Self-consistent edge bias for shape correction

In shape correction every feature receives the same dose, and the written edges are moved so that the developed edges fall where they were drawn. Moving the edges changes the written area. The written area sets the backscattered background, and the background determines how far the edges have to move. The displacement, called the edge bias, must therefore be found together with the background that it produces.

1. Premises and conventions

(i) Linear exposure. The energy deposited in the resist is taken to be independent of depth. It is the convolution of the written dose with a point-spread function f that is the same at every point of the plane. The function f has unit integral, so that the exposure E is measured in units of dose: a dose D applied to the whole plane gives E = D.

(ii) Two Gaussians. At distance r from the point of incidence,

f(r) = [α⁻² exp(−r²/α²) + η β⁻² exp(−r²/β²)] / [π(1 + η)].   (1)

Here α is the forward range, β > α is the backscatter range and η > 0. Both ranges are 1/e radii, so the standard deviations along one axis are α/√2 and β/√2. A normalised Gaussian of range σ has, outside a circle of radius L, the weight

∫ from L to ∞ of 2πr exp(−r²/σ²)/(πσ²) dr = exp(−L²/σ²).   (2)

Setting L = 0 shows that f has unit integral and that η is the ratio of backscattered to forward energy.

(iii) Threshold resist. A point belongs to a printed line when its exposure exceeds a fixed threshold E_th, and a printed edge is a place where E = E_th. The word "line" means the exposed part of the pattern, whichever tone the resist has.

(iv) Pattern. The lines run along y and are centred at x = np, where p is the pitch and n is any integer. Their drawn width is ρp, with drawn density 0 < ρ < 1. Both edges of every line are pulled in by the bias b, so that the written width is

w = ρp − 2b,   0 < w < p.   (3)

A negative b moves the edges outward. The dose is D inside the written lines and zero between them. The grating prints on target when the printed edges lie at x = np ± ρp/2.

(v) Scales. The pitch is much smaller than β. The written lines and the spaces between them are both wider than a few α. The grating extends for several β in every direction from the point considered. Sections 3 to 5 turn each of these three conditions into a bound on a remainder, and the premise is that these remainders are dropped.

(vi) Fixed dose. The dose D is chosen once, such that a grating of reference density ρ₀ that satisfies (v) prints on target with zero bias. The same D is then used for every density ρ.

The error function is erf z = (2/√π) ∫ from 0 to z of exp(−t²) dt, and erfc z = 1 − erf z.

2. Exposure of an infinite grating

The written dose does not depend on y, so the y integration of the convolution can be done first. Since the integral of exp(−y²/σ²) over all y is √π σ, each normalised two-dimensional Gaussian reduces to

g_σ(x) = exp(−x²/σ²)/(√π σ),   (4)

which has unit integral over x. Let M(x) equal 1 on the written lines and 0 elsewhere, and let S_σ be the convolution of M with g_σ. By (i) and (ii),

E(x) = [D/(1 + η)] [S_α(x) + η S_β(x)].   (5)

The line with index n occupies the interval from np − w/2 to np + w/2. Integrating g_σ(x − x′) over x′ in this interval and adding the lines gives

S_σ(x) = ½ Σₙ { erf[(x − np + w/2)/σ] − erf[(x − np − w/2)/σ] }.   (6)

The exposure is even in x and has period p. It is therefore enough to study the half period 0 ≤ x ≤ p/2, which runs from the centre of a line to the centre of the next space.

3. The backscattered part

For σ = β many lines contribute to (6), and a Fourier series is the more direct form. The function M is even and has mean w/p. Its cosine coefficient of order m is

(2/p) ∫ from −w/2 to w/2 of cos(2πmx/p) dx = (2/(πm)) sin(πmw/p).

Convolution with g_σ multiplies cos kx by the Fourier transform of the Gaussian, exp(−k²σ²/4). With k = 2πm/p this gives

S_σ(x) = w/p + Σ over m ≥ 1 of (2/(πm)) sin(πmw/p) cos(2πmx/p) exp(−π²m²σ²/p²).   (7)

Put σ = β and q = exp(−π²β²/p²). The sine and the cosine are at most 1 in magnitude, 1/m is at most 1, and q raised to the power m² is at most qᵐ. Summing the geometric series gives

S_β(x) = w/p + R_b,   |R_b| ≤ (2/π) q/(1 − q).   (8)

For p ≪ β the backscattered part is thus a uniform background. Its level is the written density w/p = ρ − 2b/p, which differs from the drawn density ρ as soon as a bias is applied.

4. The forward part

For σ = α, compare the grating with a single written half plane x′ < w/2, which shares the right-hand edge of the line n = 0. The half plane contributes

∫ from −∞ to w/2 of g_α(x − x′) dx′ = ½ erfc[(x − w/2)/α].

The grating differs from the half plane in two ways. It lacks the spaces on the left, all of which lie in x′ < −w/2. It has additional lines on the right, all of which lie in x′ > p − w/2. Because g_α is positive, each of these contributions is no larger than the integral of g_α over the whole half line that contains it. Hence

S_α(x) = ½ erfc[(x − w/2)/α] + R_f,

−½ erfc[(x + w/2)/α] ≤ R_f ≤ ½ erfc[(p − w/2 − x)/α].   (9)

Throughout the half period the two distances x + w/2 and p − w/2 − x are at least w/2 and (p − w)/2. The lower bound is therefore controlled by the width of the lines and the upper bound by the width of the spaces, which is why premise (v) names both. At the drawn edge x = ρp/2 the two distances are ρp − b and (1 − ρ)p + b. If d is the smaller of them,

|R_f| ≤ ½ erfc(d/α) at the drawn edge.   (10)

5. Finite extent and the working profile

Let the actual pattern coincide with the infinite grating inside a circle of radius L about the point considered. Outside the circle let it be any pattern with dose between 0 and D. There the two doses differ by at most D. By (2), the bracket in (5) then changes by an amount R_L with

|R_L| ≤ exp(−L²/α²) + η exp(−L²/β²) ≤ (1 + η) exp(−L²/β²),   (11)

where the second step uses α < β. Inserting (8) and (9) into (5) and adding this change gives

E(x) = [D/(1 + η)] { ½ erfc[(x − w/2)/α] + η w/p + ε },   (12)

with the total remainder ε = R_f + ηR_b + R_L.

With ε dropped, the profile is a smoothed step centred on the written edge and standing on a constant background. It decreases strictly across the half period, so it crosses the threshold at most once there. A crossing at x = x_e means, by symmetry and periodicity, that the printed lines have width 2x_e.

6. The dose and the edge condition

For the reference grating b = 0 and w = ρ₀p, and the printed edge has to coincide with the written edge x = w/2. There the argument of erfc vanishes and the forward term is ½. Premise (vi) and equation (12), with ε dropped, fix the dose:

E_th = D (½ + ηρ₀)/(1 + η).   (13)

Now write a grating of drawn density ρ at this dose, with bias b. The drawn edge x = ρp/2 lies a distance b outside the written edge, because ρp/2 − w/2 = b by (3). The grating prints on target when E(ρp/2) = E_th. Equating (12) and (13) and cancelling D/(1 + η) gives

½ erfc(b/α) + η(ρ − 2b/p) + ε = ½ + ηρ₀.

Substitute erfc = 1 − erf, cancel the terms ½, collect the terms in b on one side and drop ε. The result is the self-consistent edge condition

½ erf(b/α) + 2ηb/p = η(ρ − ρ₀).   (14)

The right side is the excess background that the drawn pattern would have over the reference pattern. The left side shows the two ways in which the bias removes this excess. The first term is the forward exposure lost at the drawn edge because the written edge has retreated from it. The second is the background lost because every line has become narrower by 2b.

Call the left side H(b). It is odd in b, it is unbounded in both directions, and its derivative is

H′(b) = exp(−b²/α²)/(√π α) + 2η/p > 2η/p.   (15)

Equation (14) therefore has one and only one root, b_s, and this root has the sign of ρ − ρ₀. Gratings denser than the reference are written narrower than drawn, and sparser ones are written wider. The root is admissible when the written width ρp − 2b_s satisfies (3) and premise (v).

The same derivative bounds the effect of the remainder. Retaining ε adds it to the right side of (14). By the mean value theorem and (15), a bias b that solves the equation with ε retained obeys

|b − b_s| ≤ p|ε|/(2η).   (16)

7. The first-order bias and its error

Define

u = b/α,   b₀ = √π α η (ρ − ρ₀),   κ = 2√π α η/p.   (17)

Multiplying (14) by √π and using the definition of erf gives

∫ from 0 to u of exp(−t²) dt + κu = b₀/α.   (18)

To first order in u the integral equals u, so that (1 + κ)u = b₀/α. Calling the solution b₁ = b₀/(1 + κ), we obtain

b₁ = √π α η (ρ − ρ₀) / (1 + 2√π α η/p).   (19)

This is the bias per edge; the written width is reduced by 2b₁. It holds under premises (i) to (vi) for |b| ≪ α. No expansion in κ has been made, so κ need not be small.

To find the error of (19), put u₁ = b₁/α and replace the right side of (18) by (1 + κ)u₁. At the root u = b_s/α,

(1 + κ)(u − u₁) = ∫ from 0 to u of [1 − exp(−t²)] dt.   (20)

The integrand lies between 0 and t². For u > 0 the right side therefore lies between 0 and u³/3. Divide by (1 + κ)u. Both u and u₁ change sign with ρ − ρ₀, so the result holds for either sign of a nonzero bias:

0 ≤ (b_s − b₁)/b_s ≤ (b_s/α)²/[3(1 + κ)].   (21)

The first-order formula thus underestimates the magnitude of the bias, and its relative error is of second order in b/α.

The right side of (20) has the expansion u³/3 − u⁵/10 + …, with no term in u². Since u − u₁ is of third order, replacing u by u₁ in the leading term changes it at fifth order. Through third order the bias is consequently

b₃ = b₁ { 1 + (b₁/α)²/[3(1 + κ)] }.   (22)

8. The meaning of the denominator

Consider an arbitrary trial bias b, which need not solve (14). Let the printed edge lie a distance s outside the written edge, so that x_e = w/2 + s. Equating (12) and (13) at this point, with ε dropped, gives

erf(s/α) = 2η(ρ − ρ₀ − 2b/p).   (23)

A solution requires the right side to be less than 1 in magnitude, and it describes a printed edge when x_e falls within the half period. The edge-placement error, counted positive for a line that prints too wide, is

Δ = x_e − ρp/2 = s − b,   (24)

and the printed width is ρp + 2Δ. Setting Δ = 0 in (23) and (24) returns (14).

To first order in s/α the left side of (23) is 2s/(√π α). In the notation of (17) this gives s = b₀ − κb, and therefore

Δ = b₀ − (1 + κ) b.   (25)

Three consequences follow at this order. First, b₀ is the error of the uncorrected grating, for which b = 0. Second, a unit of bias moves the printed edge by 1 + κ units: one unit because the forward profile moves with the written edge, and κ units because the background changes. Third, a bias equal to the uncorrected error, b = b₀, overcorrects and leaves Δ = −κb₀. This choice amounts to evaluating the background at the drawn density instead of the written density.

The written density that belongs to (19) follows from 2b₁/p = κ(ρ − ρ₀)/(1 + κ):

ρ_w = ρ − 2b₁/p = (ρ + κρ₀)/(1 + κ).   (26)

It is a weighted mean of the drawn density and the reference density. Subtracting ρ₀ gives ρ_w − ρ₀ = (ρ − ρ₀)/(1 + κ), so that (19) can be written b₁ = √π α η (ρ_w − ρ₀). The self-consistent bias is thus the expression for b₀ evaluated at the density that is actually written.

The denominator can also be built up by iteration. Start from b⁽⁰⁾ = 0 and at each step add the current edge error to the bias. By (25),

b⁽ʲ⁺¹⁾ = b⁽ʲ⁾ + Δ(b⁽ʲ⁾) = b₀ − κ b⁽ʲ⁾.

The value b₁ is the fixed point of this map, and the deviation from it is multiplied by −κ at each step. Hence

b⁽ʲ⁾ = b₁ [1 − (−κ)ʲ].   (27)

For ρ ≠ ρ₀ the iterates lie alternately on either side of b₁. They converge for κ < 1, where they are the partial sums of b₀(1 − κ + κ² − …), and they fail to converge for κ ≥ 1. If the added correction is Δ/(1 + κ) instead, (25) gives b + Δ/(1 + κ) = b₁. To first order in s/α, a single step then reaches b₁ from a starting bias b for which |b₀ − κb| ≪ α.

9. Sensitivity of the corrected edge to dose

Let the written pattern be fixed at the bias b_s, and let the dose change by dD. The exposure is proportional to D at every point. The printed edge stays on the threshold, so its displacement obeys

E_th dD/D + E′(x_e) dx_e = 0.

Differentiating (12) at x_e − w/2 = b_s, with ε dropped, gives

E′(x_e) = −[D/(1 + η)] exp(−b_s²/α²)/(√π α).

With (13) for E_th, the edge moves at the rate

dx_e/d(ln D) = √π α (½ + ηρ₀) exp(b_s²/α²).   (28)

No factor 1 + κ appears, because the written density does not change in this variation. The reference grating has b_s = 0. For ρ ≠ ρ₀ the corrected edge is therefore more sensitive to dose than the edge of the reference grating by the factor exp(b_s²/α²), since the threshold is crossed away from the steepest point of the forward profile.

10. Numerical illustration

A distributed-feedback grating of pitch p = 240 nm and drawn density ρ = 0.5 is written at 50 kV in resist on InP. The dose is sized for ρ₀ = 0.3, and the point considered lies at least L = 15 µm inside the boundary of the grating. Beam, resist and substrate are represented by the model (1) with the assumed parameters α = 20 nm, β = 5 µm and η = 1.2. The results below are those of this model and are not measured properties of InP.

The drawn lines are 120 nm wide. Equation (13) gives D = 2.56 E_th, and the excess background in (14) is η(ρ − ρ₀) = 0.240. From (17),

b₀ = 8.51 nm,   κ = 0.354.

The first-order bias (19) is then

b₁ = 6.28 nm per edge,

which corresponds to b₁/α = 0.314 and to a written density ρ_w = 0.448. The third-order formula (22) gives b₃ = 6.434 nm, and numerical solution of (14) gives b_s = 6.441 nm. The first-order value falls short of the root by 2.47 % of the latter, within the bound of 2.55 % from (21).

The plot below shows these four biases against the drawn density ρ, with p = 240 nm, α = 20 nm, η = 1.2 and ρ₀ = 0.3 held fixed. All four change sign at ρ = ρ₀, where the root b_s is tangent to the straight line b₁, while the line b₀ is steeper by the factor 1 + κ = 1.35. As the density rises and the bias becomes comparable with α, the root bends upward away from b₁, and b₃ recovers most of the difference.

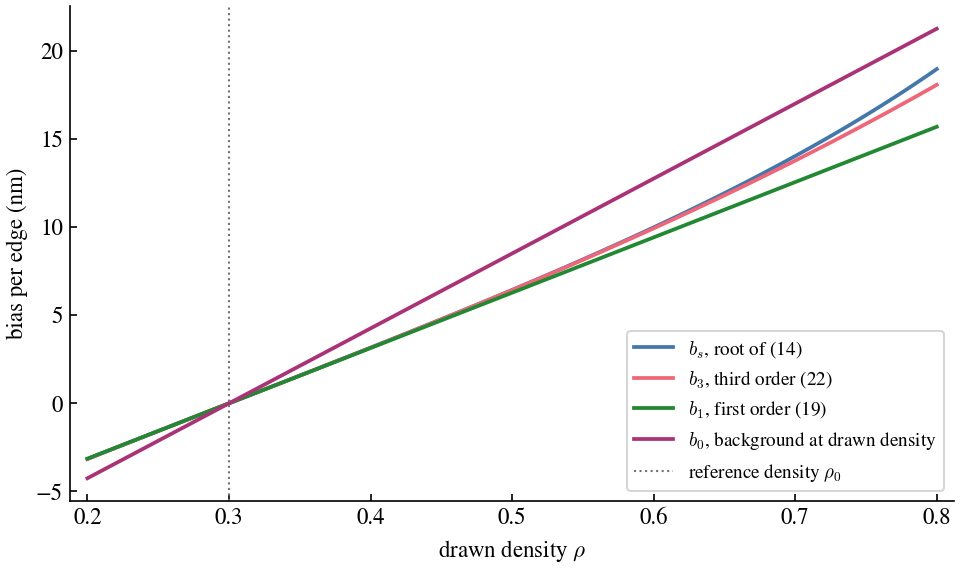

The three remainders of premise (v) are bounded as follows. In (8) the exponent is π²β²/p² = 4280, and q is the exponential of its negative. At the bias b_s the distance in (10) is d = 114 nm, so that |R_f| ≤ 4.9 × 10⁻¹⁶. The largest of the three bounds is that for the finite extent, |R_L| ≤ 2.7 × 10⁻⁴ from (11). By (16), a remainder of this size changes the bias by at most 0.027 nm.

The table gives the outcome of five choices of bias. The printed edges are found from (23) and (24) without expanding the error function.

| Choice | Bias (nm) | Written width (nm) | Printed width (nm) | Edge error Δ (nm) |
|---|---|---|---|---|
| no bias | 0 | 120.00 | 138.20 | 9.10 |
| b₀ | 8.51 | 102.98 | 114.26 | -2.87 |
| b₁ | 6.28 | 107.44 | 120.44 | 0.22 |
| b₃ | 6.43 | 107.13 | 120.02 | 0.01 |
| b_s | 6.44 | 107.12 | 120.00 | 0 |

Without bias the lines print too wide, at a density of 0.576 instead of 0.5. The bias b₀ makes them too narrow; its edge error is to be compared with the first-order prediction −κb₀ = -3.02 nm. The self-consistent first-order bias b₁ reduces the edge error of the uncorrected grating by a factor of 41. For the grating written with the bias b_s, equation (28) gives a displacement of 0.338 nm per edge for a dose change of 1 %, which is 1.11 times the displacement for the reference grating.